# Sheet-resistance penalty of an exponential junction tail

**Student:** A boron extension has an active concentration $n$ near the surface and a junction at depth $x_j$. Why can't I write its sheet resistance as $1/(q\mu n x_j)$?

**Lecturer:** That expression assigns the concentration $n$ to every depth down to $x_j$. If the profile ends in a tail, the lower part of the layer holds fewer carriers than that. We'll count what is missing. First, the premises:

1. The p-type layer fills $0\le x\le x_j$, with $x$ measured downward from the surface. It lies in n-type silicon with a uniform donor concentration $C_B$. Doping, carrier density and electric field do not change along the lateral directions $y$ and $z$.
2. The active boron concentration is a plateau followed by an exponential tail of decay length $L>0$:
$$N(x)=\begin{cases} n, & 0\le x\le x_p,\\ n\,e^{-(x-x_p)/L}, & x\ge x_p,\end{cases}\qquad x_p\ge 0,\quad 0<C_B<n.$$
Boron bound in inactive clusters is not part of $N$.
3. The metallurgical junction is the depth at which acceptors and donors balance, $N(x_j)=C_B$.
4. The hole mobility $\mu$ has the same value at every depth.
5. Each active acceptor above the metallurgical junction is counted as one mobile hole, so $p(x)=N(x)$ for $0\le x\le x_j$. I'll call this the gross count.
6. The layer is ohmic, and no current crosses the junction.

The symbol $q$ is the positive elementary charge.

**Student:** Premise 5 bothers me. The donors in the background should take some of those holes away.

**Lecturer:** They do so in a neutral layer, and we'll derive the effect after the gross count is finished. It enters as one separate term.

## From a profile to a sheet resistance

**Student:** Then start with the resistance. Why should an integral over depth appear at all? The layer is conductive at the top and resistive at the bottom.

**Lecturer:** Take a strip of width $W$ and length $\ell$, with current flowing along $y$. A static electric field has no curl, so
$$\frac{\partial E_y}{\partial x}=\frac{\partial E_x}{\partial y}=0.$$
The second equality is premise 1: the vertical field does not change along $y$. Every depth therefore feels the same driving field $E_y$.

The hole density does not change along $y$ either, so there is no diffusion current in that direction. What remains is drift:
$$J_y(x)=q\mu\,p(x)\,E_y .$$
The total current is the integral of $J_y$ over the cross-section,
$$I=W\int_0^{x_j}J_y\,dx=W q\mu E_y\,Q,\qquad Q=\int_0^{x_j}p(x)\,dx .$$
The mobility left the integral because of premise 4. The voltage along the strip is $V=E_y\ell$, and so
$$\frac{V}{I}=\frac{\ell}{W}\,R_s,\qquad R_s=\frac{1}{q\mu Q}.$$
The factor $\ell/W$ is the number of squares in the strip. The depths conduct in parallel, which is why their contributions add as conductances.

**Student:** So at constant mobility the shape of the profile doesn't matter, just its area $Q$?

**Lecturer:** Yes, for this resistance. The shape returns when we fix $x_j$ and $n$, because then it determines the area.

## Where the plateau ends

**Student:** The plateau depth $x_p$ isn't what I was given. I was given $x_j$.

**Lecturer:** The junction condition connects them. Since $C_B<n$, the junction lies in the tail, and premise 3 reads
$$n\,e^{-(x_j-x_p)/L}=C_B .$$
Divide by $n$ and take the logarithm:
$$-\frac{x_j-x_p}{L}=\ln\frac{C_B}{n}
\quad\Longrightarrow\quad
x_p=x_j-L\ln\frac{n}{C_B}.$$
Let $r=n/C_B>1$. The tail occupies a length $L\ln r$ of the layer. The premise $x_p\ge0$ becomes
$$x_j\ge L\ln r .$$
This is the condition under which a plateau of concentration $n$ fits into the layer.

## Counting the holes

**Student:** Now the area. The plateau must give $n x_p$.

**Lecturer:** It does, being a rectangle. For the tail, substitute $u=(x-x_p)/L$, so that $dx=L\,du$. The lower limit $x=x_p$ becomes $u=0$, and the upper limit $x=x_j$ becomes $u=\ln r$:
$$\int_{x_p}^{x_j} n\,e^{-(x-x_p)/L}\,dx
=nL\int_0^{\ln r}e^{-u}\,du
=nL\left(1-\frac1r\right).$$
The term $1/r$ appears because the count stops at the junction. The part of the exponential below $x_j$ would contribute $nL/r=LC_B$, and it is left out.

Add the two parts and insert $x_p$:
$$Q=n\left(x_j-L\ln r\right)+nL\left(1-\frac1r\right)
=n\left[x_j-L\left(\ln r-1+\frac1r\right)\right].$$
With $r=n/C_B$ the sheet resistance is
$$\boxed{R_s=\frac{1}{q\mu n\left[x_j-L\left(\ln\dfrac{n}{C_B}-1+\dfrac{C_B}{n}\right)\right]},\qquad x_j\ge L\ln\frac{n}{C_B}.}$$

**Student:** There's a minus one inside a bracket that is itself subtracted. How do I know that the tail raises the resistance and doesn't lower it?

**Lecturer:** Define
$$g(r)=\ln r-1+\frac1r .$$
At $r=1$ it vanishes. Its derivative is
$$g'(r)=\frac1r-\frac1{r^2}=\frac{r-1}{r^2},$$
which is positive for $r>1$. Hence $g(r)>0$ for every $r>1$, and the subtraction does reduce $Q$.

You can also read $g$ from areas. A box of concentration $n$ would place $nL\ln r$ holes per area in the depth range of the tail. The tail places $nL(1-1/r)$ there. The difference is $nLg(r)$, the deficit in the boxed result.

**Student:** And can the deficit become so large that the denominator reaches zero?

**Lecturer:** Not within the stated condition. From $x_j\ge L\ln r$ it follows that
$$x_j-Lg(r)\ge L\ln r-L\left(\ln r-1+\frac1r\right)=L\left(1-\frac1r\right)>0 .$$

## The penalty, and what it is measured against

**Student:** You call it a penalty. Compared with what?

**Lecturer:** With a box profile that has the same $n$, $\mu$ and $x_j$. By the same gross count its resistance is $R_{\rm box}=1/(q\mu n x_j)$. The ratio is
$$P=\frac{R_s}{R_{\rm box}}=\frac{1}{1-\dfrac{L}{x_j}\,g(r)}>1 .$$
For fixed $L$ and $r$, this ratio falls as $x_j$ grows. Its largest value within the condition therefore occurs at $x_j=L\ln r$, where the plateau has just vanished:
$$P_{\max}=\frac{L\ln r}{L(1-1/r)}=\frac{r\ln r}{r-1}.$$

**Student:** But suppose that I compare two layers with the same number of active boron atoms per area above the junction. You just told me that the area is all that counts.

**Lecturer:** Then their sheet resistances are equal, and the penalty appears as depth. A box of concentration $n$ that holds the same $Q$ has the junction depth
$$x_{\rm eff}=\frac{Q}{n}=x_j-L\,g(r).$$
The layer with the tail needs a junction that is deeper by $Lg(r)$ to reach the same resistance. At equal junction depth you pay in resistance, and at equal resistance you pay in depth.

**Student:** How much do I gain by making the tail steeper?

**Lecturer:** Hold $x_j$, $n$ and $C_B$ fixed and differentiate:
$$\frac{dR_s}{dL}=\frac{g(r)}{q\mu n\,[x_j-Lg(r)]^2}=R_s\,\frac{g(r)}{x_j-Lg(r)}>0 .$$
A shorter decay length lowers the resistance. In the limit $L\to0$ the deficit vanishes, and $R_s$ tends to $R_{\rm box}$.

**Student:** My profile is specified in nanometres per decade. Do I insert that number for $L$?

**Lecturer:** No. Let $\lambda$ be the depth over which the tail falls by a factor of ten. Then $e^{-\lambda/L}=1/10$, so
$$L=\frac{\lambda}{\ln 10}.$$
The tail length becomes $L\ln r=\lambda\log_{10}r$, and the lost depth becomes
$$L\,g(r)=\lambda\left[\log_{10}r-\frac{1-1/r}{\ln10}\right].$$
Using $\lambda$ in place of $L$ would multiply the lost depth by $\ln10$.

## When no plateau fits

**Student:** What if my junction is shallower than $L\ln r$? Can't I keep using the boxed formula as long as its denominator is positive?

**Lecturer:** It would describe a plateau of negative thickness. Let's do the count for the profile that is actually there. The tail now reaches the surface, and tracing it upward from the junction gives
$$N(x)=C_B\,e^{(x_j-x)/L},\qquad 0\le x\le x_j .$$
Its surface value $C_Be^{x_j/L}$ is below $n$. The area is
$$Q_{\rm short}=\int_0^{x_j}C_B\,e^{(x_j-x)/L}\,dx=LC_B\left(e^{x_j/L}-1\right).$$
To compare it with the bracket of the boxed formula, set $v=x_j/L-\ln r$, which is negative here. Since $C_Be^{x_j/L}=ne^{v}$,
$$Q_{\rm short}=nL\left(e^{v}-\frac1r\right),\qquad
n\left[x_j-Lg(r)\right]=nL\left(1+v-\frac1r\right).$$
The difference is
$$Q_{\rm short}-n\left[x_j-Lg(r)\right]=nL\left(e^{v}-1-v\right)>0,$$
because the exponential lies above its tangent at zero for every $v\ne0$. The boxed formula would count too few holes and, while its denominator is positive, give too high a resistance. At $v=0$ the two counts agree, so the change from one case to the other is continuous.

## The donors in the background

**Student:** Now back to premise 5. At the metallurgical junction acceptors and donors balance. Yet your count puts $C_B$ holes there.

**Lecturer:** That is what the gross count does. Replace premise 5 by the following: all dopants are ionised, the layer is electrically neutral at each depth down to $x_j$, and the minority electrons are left out of the charge balance. The positive charges are then holes and donors, the negative ones are acceptors, and neutrality requires
$$p(x)+C_B=N(x)\quad\Longrightarrow\quad p(x)=N(x)-C_B .$$
This density vanishes at $x_j$, as you demand. The background is uniform, so integration subtracts a rectangle:
$$Q_{\rm net}=Q-C_Bx_j
=n\left[x_j\left(1-\frac1r\right)-L\,g(r)\right].$$
Therefore
$$R_{\rm net}=\frac{1}{q\mu\,(Q-C_Bx_j)},\qquad
\frac{R_{\rm net}}{R_s}=\frac{1}{1-C_Bx_j/Q}.$$
The ratio exceeds one. The gross count gives the lower of the two resistances, and $C_Bx_j/Q$ decides how far apart they are.

**Student:** Is $Q_{\rm net}$ certain to be positive?

**Lecturer:** Yes. Above the junction $N(x)>C_B$, so the integrand $N(x)-C_B$ is positive at every depth $x<x_j$.

**Student:** Here is something odd, though. In the gross formula I can keep $x_j$, $n$ and $L$ fixed and raise $C_B$. Then $r$ falls, $g(r)$ falls, and the resistance improves. Does a dirtier background really help?

**Lecturer:** Look at what you hold fixed. With a higher $C_B$ the tail meets the background after a shorter distance. To keep $x_j$ in place you have to push the plateau deeper, and that adds boron. The gross count registers the added boron and ignores the added donors. The net count registers both. Differentiate it at fixed $x_j$, $n$ and $L$:
$$\frac{\partial Q_{\rm net}}{\partial C_B}=\frac{nL}{C_B}-L-x_j,\qquad
\frac{\partial^2Q_{\rm net}}{\partial C_B^2}=-\frac{nL}{C_B^2}<0 .$$
The first term comes from the longer plateau. The second comes from ending the tail earlier, and the third from compensation. The first derivative vanishes at
$$C_B^{*}=\frac{nL}{x_j+L},\qquad r^{*}=1+\frac{x_j}{L}.$$
The negative second derivative makes this a maximum of $Q_{\rm net}$, hence a minimum of the net sheet resistance.

**Student:** Does that optimum respect the condition that a plateau exists?

**Lecturer:** It does. The condition asks for $\ln(1+x_j/L)\le x_j/L$, and $\ln(1+z)<z$ holds for every $z>0$. The value at the optimum is compact. Since $x_j=L(r^{*}-1)$, the compensation term is
$$\frac{x_j}{r^{*}}=L\left(1-\frac1{r^{*}}\right),$$
which cancels the tail's contribution $L(1-1/r^{*})$. What remains is the plateau:
$$Q_{\rm net}^{*}=n\left[x_j-L\ln\left(1+\frac{x_j}{L}\right)\right].$$
So your improvement continues up to $C_B^{*}$. With each further rise in $C_B$, compensation and the earlier end of the tail together cost more holes than the deeper plateau supplies.

## A boron extension with a steep tail

**Student:** Let me try it on a boron extension with a junction depth of 25 nm and a tail of 3 nm per decade. I still need a plateau, a background and a mobility.

**Lecturer:** Take a model layer with an assumed active plateau of 10²⁰ cm⁻³, an assumed donor background of 10¹⁸ cm⁻³ and an assumed hole mobility of 50 cm² V⁻¹ s⁻¹. The resistances below belong to this model.

**Student:** First I convert the slope. The decay length is $L=\lambda/\ln10=$ 1.30 nm. The concentration ratio is $r=$ 100, so the tail takes up $L\ln r=$ 6 nm. That leaves a plateau of $x_p=$ 19 nm, and the condition for the boxed formula is met.

**Lecturer:** Next, the lost depth.

**Student:** I get $g(r)=$ 3.62, hence $Lg(r)=$ 4.71 nm. The layer conducts like a box of depth $x_{\rm eff}=$ 20.3 nm. Its gross hole count is $Q=$ 2.03 × 10¹⁴ cm⁻².

**Lecturer:** And the resistances?

**Student:** These are the three counts, all with the junction at the same depth:

| Count | Sheet resistance (Ω per square) |
|---|---:|
| Box profile, $R_{\rm box}$ | 499 |
| Plateau and tail, gross count, $R_s$ | 615 |
| Plateau and tail, net count, $R_{\rm net}$ | 623 |

The tail multiplies the box resistance by $P=$ 1.23, a penalty of 23.2 percent. Subtracting the background donors raises the gross-count resistance by a further 1.25 percent.

**Lecturer:** In this model, then, the missing holes in the tail cost more than the compensation does. To reach the gross-count resistance $R_s$ with a box of the same plateau concentration, a junction at 20.3 nm would suffice.

The plot below shows the three sheet resistances against the tail slope $\lambda$, with $x_j=$ 25 nm, $n=$ 10²⁰ cm⁻³, $C_B=$ 10¹⁸ cm⁻³ and $\mu=$ 50 cm² V⁻¹ s⁻¹ held fixed. As the tail becomes less steep, the gross and net counts climb ever faster above the box value, while the gap between them stays small in comparison with that rise. The curves end at $\lambda=$ 12.5 nm per decade, where the plateau has just vanished.

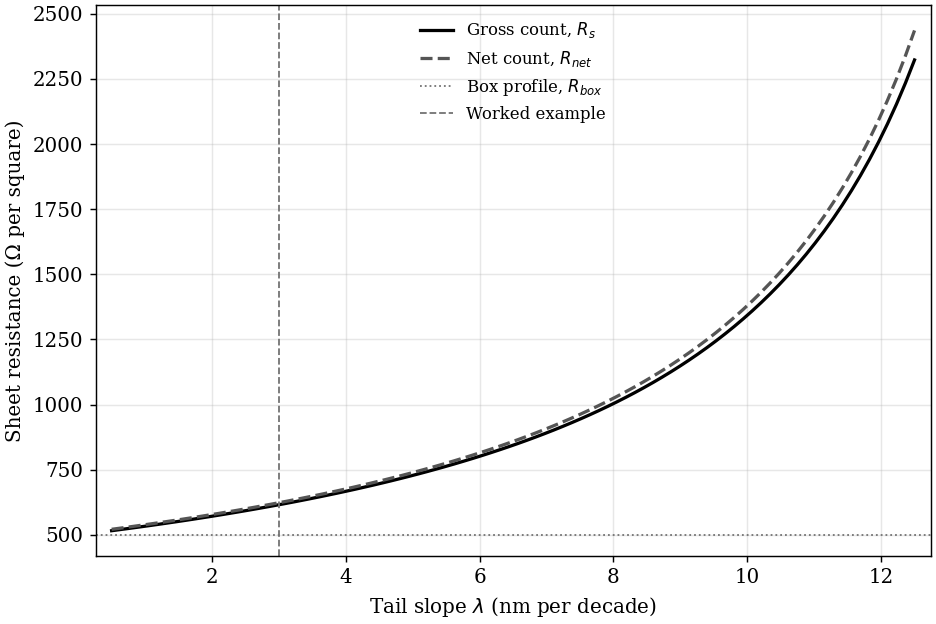

